\section*{The Coulomb singularity of the exchange self-energy on a $k$-point mesh}

\subsection*{Conventions and result}

The exchange self-energy $\Sigma_x$ is an integral over momentum transfers $\mathbf q+\mathbf G$. For an occupied state its integrand diverges as $1/|\mathbf q+\mathbf G|^2$. In three dimensions the integral converges, but a mesh sum contains an infinite term at $\mathbf q+\mathbf G=0$. We derive two replacements for that term, first in reciprocal space and then in real space.

We use Hartree atomic units, so the interaction is $1/r$. The crystal is an insulator with a spin-independent Hamiltonian and primitive cell volume $\Omega$, and each band is full or empty. The Bloch states $\psi_{n\mathbf k}=e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$ are normalised to one in a primitive cell. For the state considered, $\theta=1$ if it is occupied and $\theta=0$ if it is empty. Exchange acts within one spin direction, whose density matrix is
\begin{equation}\label{eq:rho}
\rho(\mathbf r,\mathbf r')=\Omega\int_{\rm BZ}\frac{d^3k'}{(2\pi)^3}\sum_m^{\rm occ}\psi_{m\mathbf k'}(\mathbf r)\,\psi^*_{m\mathbf k'}(\mathbf r').
\end{equation}
Both routes start from the diagonal element
\begin{equation}\label{eq:fock}
\Sigma_x=-\int_\Omega d^3r\int d^3r'\,
\frac{\psi^*_{n\mathbf k}(\mathbf r)\,\rho(\mathbf r,\mathbf r')\,\psi_{n\mathbf k}(\mathbf r')}{|\mathbf r-\mathbf r'|}.
\end{equation}

On the mesh, $\mathbf k'=\mathbf k-\mathbf q$, where $\mathbf q$ runs over a $\Gamma$-centred $M\times M\times M$ grid of $N_k=M^3$ points. The Born--von K\'arm\'an supercell is spanned by $M$ times the primitive vectors. Its volume is $V=N_k\Omega$, and we define $L=V^{1/3}$ for any cell shape. Its lattice vectors are called $\mathbf R$. Its reciprocal vectors $\mathbf K$ are the points $\mathbf q+\mathbf G$, with $\mathbf G$ a reciprocal vector of the crystal. A prime on a sum omits the zero vector, and $\Sigma_x'$ is the mesh value of $\Sigma_x$ without the term $\mathbf K=0$. Order symbols refer to $M\to\infty$ for a fixed crystal and state.

The first result is that the missing term, averaged over a sphere of volume $(2\pi)^3/V$, equals
\begin{equation}\label{eq:sphere}
\Delta_{\rm s}=-\theta\,\frac{2}{\pi}\,q_0=-\theta\,\frac{\xi_{\rm s}}{L},\qquad
q_0=\left(\frac{6\pi^2}{N_k\Omega}\right)^{1/3},
\end{equation}
with $\xi_{\rm s}=(2/\pi)(6\pi^2)^{1/3}=2.481$. The second is that the term which removes the whole error of order $1/L$ is the Madelung term of the supercell,
\begin{equation}\label{eq:main}
\Sigma_x=\Sigma_x'-\theta\,v_M+O(1/V),\qquad v_M=\frac{\xi}{L},
\end{equation}
with $\xi=2.837$ for a simple cubic (sc) and $\xi=2.888$ for a face-centred cubic (fcc) supercell.

\subsection*{Route 1: quadrature in reciprocal space}

\paragraph{The singular term.}
Insert the Fourier transform $4\pi/Q^2$ of the interaction into Eq.~\eqref{eq:fock}. The zone integral and the sum over $\mathbf G$ combine into one integral over $\mathbf Q=\mathbf q+\mathbf G$:
\begin{equation}\label{eq:recip}
\Sigma_x=-\int\frac{d^3Q}{(2\pi)^3}\,\frac{4\pi S(\mathbf Q)}{Q^2},\qquad
\Sigma_x'=-\frac{4\pi}{V}{\sum_{\mathbf K}}'\,\frac{S(\mathbf K)}{K^2},
\end{equation}
where, in the extended zone scheme,
\begin{equation}
S(\mathbf Q)=\sum_m^{\rm occ}\bigl|\langle u_{m,\mathbf k-\mathbf Q}|u_{n\mathbf k}\rangle\bigr|^2 .
\end{equation}
We take $S$ to be smooth and to decay, with its derivatives, faster than any power of $Q$. Orthonormality gives $S(0)=\theta$, and Bessel's inequality gives $0\le S\le1$. The origin is therefore an extremum, and $S=\theta+O(Q^2)$. The divergent part of $S/Q^2$ is $\theta/Q^2$, which is absent for an empty state.

\paragraph{Sphere average.}
Each mesh point represents a volume $(2\pi)^3/V$. A sphere of this volume has $4\pi q_0^3/3=(2\pi)^3/V$, so $q_0^3=6\pi^2/V$. The mean of the interaction over the sphere is
\begin{equation}
\frac{3}{4\pi q_0^3}\int_0^{q_0}\frac{4\pi}{Q^2}\,4\pi Q^2\,dQ=\frac{12\pi}{q_0^2}.
\end{equation}
Multiplying by $-S(0)/V=-\theta q_0^3/(6\pi^2)$ gives $-2\theta q_0/\pi$, which is Eq.~\eqref{eq:sphere}.

\paragraph{Subtracting an auxiliary function.}
To find the full quadrature error, choose a fixed $\alpha>0$ and write
\begin{equation}
\frac{S(\mathbf Q)}{Q^2}=\theta f(Q)+g(\mathbf Q),\qquad f(Q)=\frac{e^{-\alpha Q^2}}{Q^2}.
\end{equation}
The remainder $g$ is a smooth function of order $Q^2$ divided by $Q^2$. It is bounded, and near the origin its derivatives of order $p$ are $O(Q^{-p})$.

The mesh sum and the integral of such a function differ by $O(1/V)$. To see this, split $g$ with a smooth cutoff at a radius proportional to $1/L$. The inner part covers a fixed number of mesh points of weight $1/V$ and a volume proportional to $1/V$, so its sum and its integral are both $O(1/V)$. For the outer part, Poisson summation expresses sum minus integral as the sum of its Fourier transform over all $\mathbf R\ne0$. Four integrations by parts bound that transform by a constant times $R^{-4}\int_{1/L}^\infty Q^{-2}dQ=L/R^4$. Since $\sum'R^{-4}$ scales as $L^{-4}$, this part is $O(1/V)$ too.

The remaining error belongs to $f$, whose integral is $(2/\pi)\int_0^\infty e^{-\alpha Q^2}dQ=1/\sqrt{\pi\alpha}$ in the normalisation of Eq.~\eqref{eq:recip}. Hence
\begin{equation}\label{eq:chi}
\Sigma_x=\Sigma_x'-\theta\chi+O(1/V),\qquad
\chi(\alpha)=\frac{1}{\sqrt{\pi\alpha}}-\frac{4\pi}{V}{\sum_{\mathbf K}}'\,\frac{e^{-\alpha K^2}}{K^2}.
\end{equation}

\paragraph{Evaluating the correction.}
Differentiation with respect to $\alpha$ removes the denominator $K^2$. The resulting Gaussian sum obeys Poisson's formula
\begin{equation}
\frac{4\pi}{V}\sum_{\mathbf K}e^{-\alpha K^2}=\frac{1}{2\sqrt\pi\,\alpha^{3/2}}\sum_{\mathbf R}e^{-R^2/4\alpha}.
\end{equation}
The term $\mathbf R=0$ cancels the derivative of $1/\sqrt{\pi\alpha}$, and the omitted term $\mathbf K=0$ leaves $-4\pi/V$:
\begin{equation}
\frac{d\chi}{d\alpha}=-\frac{4\pi}{V}+\frac{1}{2\sqrt\pi\,\alpha^{3/2}}{\sum_{\mathbf R}}'e^{-R^2/4\alpha}.
\end{equation}
Integrate term by term and call the integration constant $v_M$:
\begin{equation}\label{eq:chiM}
\chi(\alpha)=v_M-\frac{4\pi\alpha}{V}+{\sum_{\mathbf R}}'\,\frac{\operatorname{erfc}(R/2\sqrt\alpha)}{R}.
\end{equation}
At fixed $\alpha$ the last sum falls faster than any power of $L$. Thus $\chi=v_M+O(1/V)$, and Eq.~\eqref{eq:chi} becomes Eq.~\eqref{eq:main}. Solving for the constant gives Ewald's form of the Madelung term,
\begin{equation}\label{eq:ewald}
v_M=\frac{1}{\sqrt{\pi\alpha}}+\frac{4\pi\alpha}{V}
-\frac{4\pi}{V}{\sum_{\mathbf K}}'\,\frac{e^{-\alpha K^2}}{K^2}
-{\sum_{\mathbf R}}'\,\frac{\operatorname{erfc}(R/2\sqrt\alpha)}{R}.
\end{equation}
By construction it is independent of $\alpha$. Choosing $\alpha\propto L^2$ makes every term proportional to $1/L$, so $\xi=v_ML$ is fixed by the shape of the lattice. Summation gives $\xi=2.8373$ (sc) and $\xi=2.8883$ (fcc).

\paragraph{The Gygi--Baldereschi function.}
The auxiliary function may also be periodic. For an fcc crystal of cubic edge $a$, with $\Omega=a^3/4$ and $c_i=\cos(q_ia/2)$, take
\begin{equation}
F(\mathbf q)=\frac{a^2/4}{3-c_xc_y-c_yc_z-c_zc_x}.
\end{equation}
Its denominator vanishes at the vectors $\mathbf G$, where $F=1/|\mathbf q-\mathbf G|^2+O(1)$. Its zone average is $a^2W/4$, with Watson's integral $W=3\,\Gamma(1/3)^6/(2^{14/3}\pi^4)=0.44822$. Integral minus mesh sum is then
\begin{equation}\label{eq:gb}
\chi_{\rm GB}=\frac{4\pi}{\Omega}\left[\frac{a^2W}{4}-\frac{1}{N_k}{\sum_{\mathbf q}}'F(\mathbf q)\right].
\end{equation}
The difference $F-\sum_{\mathbf G}f(|\mathbf q+\mathbf G|)$ is bounded and obeys the same derivative bounds as $g$. The estimate above, applied to one zone, gives $\chi_{\rm GB}=v_M+O(1/V)$. Both auxiliary functions therefore yield the same term of order $1/L$.

\subsection*{Route 2: electrostatics of the exchange hole}

\paragraph{The hole and its charge.}
Put $\mathbf s=\mathbf r-\mathbf r'$ in Eq.~\eqref{eq:fock} and define the exchange hole of the state:
\begin{equation}
h(\mathbf s)=\int_\Omega d^3r\,\psi^*_{n\mathbf k}(\mathbf r)\,\rho(\mathbf r,\mathbf r-\mathbf s)\,\psi_{n\mathbf k}(\mathbf r-\mathbf s),\qquad
\Sigma_x=-\int d^3s\,\frac{h(\mathbf s)}{s}.
\end{equation}
Because $\rho$ projects onto the occupied states, $\int h\,d^3s=\theta$. We take $|h|$ to be bounded by a constant times $e^{-s/\ell}$, with a decay length $\ell$.

Replacing the integral in Eq.~\eqref{eq:rho} by the mesh sum turns $\rho$ into $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\rho(\mathbf r,\mathbf r'+\mathbf R)$. By Bloch's theorem, $h$ then becomes $\sum_{\mathbf R}h(\mathbf s-\mathbf R)$. Omitting $\mathbf K=0$ means that this periodic hole is integrated over one supercell against the periodic potential $v_P$ of zero mean, defined by
\begin{equation}\label{eq:poisson}
-\nabla^2v_P=4\pi\Bigl[\sum_{\mathbf R}\delta(\mathbf s-\mathbf R)-\frac1V\Bigr],\qquad \int_Vv_P\,d^3s=0 .
\end{equation}
Unfolding the sum over $\mathbf R$ gives an integral over all space,
\begin{equation}\label{eq:unfold}
\Sigma_x'=-\int d^3s\,h(\mathbf s)\,v_P(\mathbf s).
\end{equation}

\paragraph{The potential of the images.}
The difference $w=v_P-1/s$ is the potential of the image charges and the uniform background. In this route we define the Madelung term as $v_M=-w(0)$. The function $w$ is even and smooth near the origin. By Eq.~\eqref{eq:poisson} it equals $1/L$ times a function of $\mathbf s/L$. Hence $v_M=\xi/L$ and $w=-v_M+O(s^2/L^3)$.

Insert this into Eq.~\eqref{eq:unfold}. Distances comparable to $L$ or larger contribute an exponentially small amount, so
\begin{equation}
\Sigma_x'=\Sigma_x-\int h\,w\,d^3s=\Sigma_x+\theta\,v_M+O(1/V),
\end{equation}
which is Eq.~\eqref{eq:main}. For a cubic lattice the quadratic term of $w$ is isotropic, and $\nabla^2w=4\pi/V$ fixes it as $(2\pi/3)\,s^2/V$. In that case
\begin{equation}\label{eq:next}
\Sigma_x'=\Sigma_x+\theta\,v_M-\frac{2\pi}{3}\,\frac{1}{V}\int s^2h(\mathbf s)\,d^3s+O(L^{-5}).
\end{equation}

\paragraph{The Madelung term from neutral cubes.}
Write the lattice as $\nu$ simple cubic sublattices of edge $A$, so that $\mathbf R=A(\mathbf j+\boldsymbol\tau)$ with integer triples $\mathbf j$, and $V=A^3/\nu$. For sc, $\nu=1$ and $\boldsymbol\tau=0$. For fcc, $\nu=4$, and $\boldsymbol\tau$ is zero or one of the three permutations of $(\frac12,\frac12,0)$.

Centre on each unit point charge a uniform cube of edge $A$ and charge $-1$. The cubes of each sublattice fill space, so together they form the background $-1/V$. A point charge with its cube is neutral, and cubic symmetry removes its multipoles of orders one to three. Its potential $\varphi$ thus falls as $s^{-5}$, and $\sum_{\mathbf R}\varphi(\mathbf s-\mathbf R)$ converges absolutely.

This sum solves the Poisson equation in Eq.~\eqref{eq:poisson}, but its mean has still to be removed. The mean of $s^2$ over a cube is $A^2/4$, so Green's identity gives
\begin{equation}
6\int\varphi\,d^3s=\int s^2\,\nabla^2\varphi\,d^3s=\pi A^2 .
\end{equation}
The mean of the sum is $(\pi/6)\,A^2/V=(\pi/6)\,\nu/A$, and therefore
\begin{equation}
v_P(\mathbf s)=\sum_{\mathbf R}\varphi(\mathbf s-\mathbf R)-\frac{\pi}{6}\,\frac{\nu}{A}.
\end{equation}

Now restrict the sum to $|j_x|,|j_y|,|j_z|\le J$. The cubes of one sublattice merge into a cube of edge $B=(2J+1)A$ and charge density $-1/A^3$, centred at $A\boldsymbol\tau$. At its centre this cube has the potential $-CB^2/A^3$, where $C$ is the integral of $1/s$ over a centred unit cube. The identity $\nabla\cdot\hat{\mathbf s}=2/s$ reduces $C$ to an integral over the six faces:
\begin{equation}
C=\frac32\int_{-1/2}^{1/2}\int_{-1/2}^{1/2}\frac{dx\,dy}{\sqrt{x^2+y^2+1/4}}=3\ln(2+\sqrt3)-\frac\pi2 .
\end{equation}
The origin lies a distance $A\tau$ from that centre. By Poisson's equation and cubic symmetry, the displacement adds $(2\pi/3)\,\tau^2/A+O(J^{-2})$ to the potential. Collecting the cubes, the mean and the point charges in $v_M=-w(0)$ gives
\begin{equation}\label{eq:cubes}
v_MA=\lim_{J\to\infty}\left[\nu C(2J+1)^2+\sum_{\boldsymbol\tau}\Bigl(\frac\pi6-\frac{2\pi\tau^2}{3}\Bigr)-{\sum_{\mathbf j,\boldsymbol\tau}}'\frac{1}{|\mathbf j+\boldsymbol\tau|}\right].
\end{equation}
Then $\xi=v_MA/\nu^{1/3}$. The omitted tail of $\varphi$ is also $O(J^{-2})$, so we extrapolate linearly in $(2J+1)^{-2}$ from $J=2$ and $J=3$. The resulting values of $\xi$ agree with Route 1:

\begin{center}
\begin{tabular}{lcccc}
Lattice & $J=2$ & $J=3$ & Extrapolated & Eq.~\eqref{eq:ewald}\\ \hline
sc & 2.8383 & 2.8378 & 2.8373 & 2.8373\\
fcc & 2.8860 & 2.8871 & 2.8883 & 2.8883
\end{tabular}
\end{center}

\paragraph{The sphere term in real space.}
Giving the term $\mathbf K=0$ a finite value adds a constant $v_0$ to $v_P$. By Eq.~\eqref{eq:unfold} and the charge of the hole, this shifts $\Sigma_x'$ by $-\theta v_0$. The sphere prescription takes for $v_0$ the part of the Coulomb potential carried by wave numbers below $q_0$, evaluated at the origin. By the convolution theorem this is the potential at the centre of the charge distribution
\begin{equation}
\kappa(s)=\int_{Q<q_0}\frac{d^3Q}{(2\pi)^3}\,e^{i\mathbf Q\cdot\mathbf s}=\frac{\sin x-x\cos x}{2\pi^2s^3},\qquad x=q_0s .
\end{equation}
The distribution replaces the uniform component $1/V$ of the periodic point charges. Its weight matches when $\kappa(0)=q_0^3/6\pi^2=1/V$, which fixes $q_0$. Summing over concentric shells gives
\begin{equation}
v_0=\int_0^\infty4\pi s\,\kappa(s)\,ds=\frac{2q_0}{\pi}\int_0^\infty\frac{\sin x-x\cos x}{x^2}\,dx
=\frac{2q_0}{\pi}\Bigl[-\frac{\sin x}{x}\Bigr]_0^\infty=\frac{2q_0}{\pi},
\end{equation}
and Eq.~\eqref{eq:sphere} follows again.

\subsection*{A model of silicon on a $4\times4\times4$ mesh}

Equations~\eqref{eq:sphere} and \eqref{eq:main} show that the sphere average leaves the error
\begin{equation}\label{eq:resid}
\Sigma_x'+\Delta_{\rm s}-\Sigma_x=\theta\,\frac{\xi-\xi_{\rm s}}{L}+O(1/V).
\end{equation}
Both corrections and their difference vanish as $N_k^{-1/3}$. Halving any of them takes eight times as many mesh points.

The diamond structure has an fcc Bravais lattice, so its supercell is fcc and the fcc value of $\xi$ applies. We model silicon with an assumed cubic edge $a=5.4$~\AA, and the energies below are those of this model. Restoring units multiplies $1/L$ by $e^2/4\pi\varepsilon_0$.

\begin{center}
\begin{tabular}{ccccc}
$M$ & $L$ (\AA) & $\xi_{\rm s}/L$ (eV) & $v_M$ (eV) & Difference (eV)\\ \hline
4 & 13.6 & 2.626 & 3.056 & 0.431\\
8 & 27.2 & 1.313 & 1.528 & 0.215\\
16 & 54.4 & 0.656 & 0.764 & 0.108
\end{tabular}
\end{center}

For $M=4$, Eq.~\eqref{eq:gb} gives $\chi_{\rm GB}=3.096$~eV. Its excess of 0.039~eV over $v_M$ belongs to the $O(1/V)$ terms.

The corrections lower all occupied levels equally and leave empty levels unchanged. At order $1/L$, dropping the singular term therefore makes the exchange contribution to the gap too small by $v_M$. For $M=4$ this error exceeds the compiled fundamental gap of silicon, 1.12~eV at 300~K (Wing 2021). The sphere average recovers 86\% of $v_M$ and leaves 0.43~eV. That residual first falls below 0.1~eV at $M=18$.

\subsection*{What each route assumes}

\paragraph{Common premises.}
Both routes treat a diagonal element of the bare exchange operator in a three-dimensional insulator. The orbitals are held fixed as the mesh is refined. The mesh of momentum transfers contains $\mathbf q=0$ and is refined equally in all directions, so the supercell keeps its shape and $\xi$ is a constant.

\paragraph{Route 1.}
This route assumes that $S(\mathbf Q)$ is smooth and decays rapidly. The coefficient $\theta$ comes from orthonormality at $\mathbf Q=0$. The auxiliary function must have the singularity $1/Q^2$ with unit coefficient, leave a remainder with the stated bounds, and stay fixed as $L$ grows. No point symmetry enters Eq.~\eqref{eq:ewald}, which holds for any Bravais lattice. The function $F$ in Eq.~\eqref{eq:gb} is specific to fcc.

\paragraph{Route 2.}
This route assumes an exponentially decaying hole and $L\gg\ell$. The coefficient $\theta$ comes from the charge of the hole. Equation~\eqref{eq:main} needs no point symmetry here either, whereas Eqs.~\eqref{eq:next} and \eqref{eq:cubes} use a cubic lattice. In return, Eq.~\eqref{eq:next} identifies the $1/V$ term as the second moment of the hole. Since $h$ is the Fourier transform of $S$, the choice $S=e^{-\alpha Q^2}$ has second moment $6\alpha$, and Eq.~\eqref{eq:next} reproduces the term $-4\pi\alpha/V$ of Eq.~\eqref{eq:chiM}.

The supercell size $L$ is varied in the figure at fixed $\alpha$, for this Gaussian $S$ and an sc lattice, where Eq.~\eqref{eq:chiM} gives the exact mesh error $\Sigma_x'-\Sigma_x=\chi$. With the singular term dropped the error approaches $2.837/L$, and the sphere average only lowers the coefficient to $0.356$. The Madelung term changes the power, leaving an error of magnitude $4\pi\alpha/L^3$.

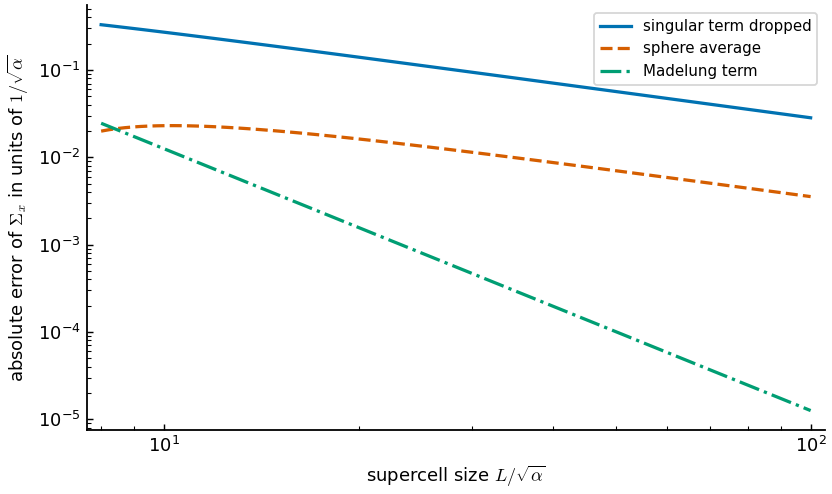

\paragraph{The sphere prescription.}
In either route it replaces the central mesh cell by a sphere, sets $S=\theta$ inside it, and keeps the point values at all $\mathbf K\ne0$. Because $1/Q^2$ decreases with $Q$, the sphere has the largest integral among all regions of the same volume. For both lattices $\xi>\xi_{\rm s}$, so no other shape of the central cell can remove the residual in Eq.~\eqref{eq:resid}. Removing it requires the quadrature error of the surrounding cells, which the Madelung term includes.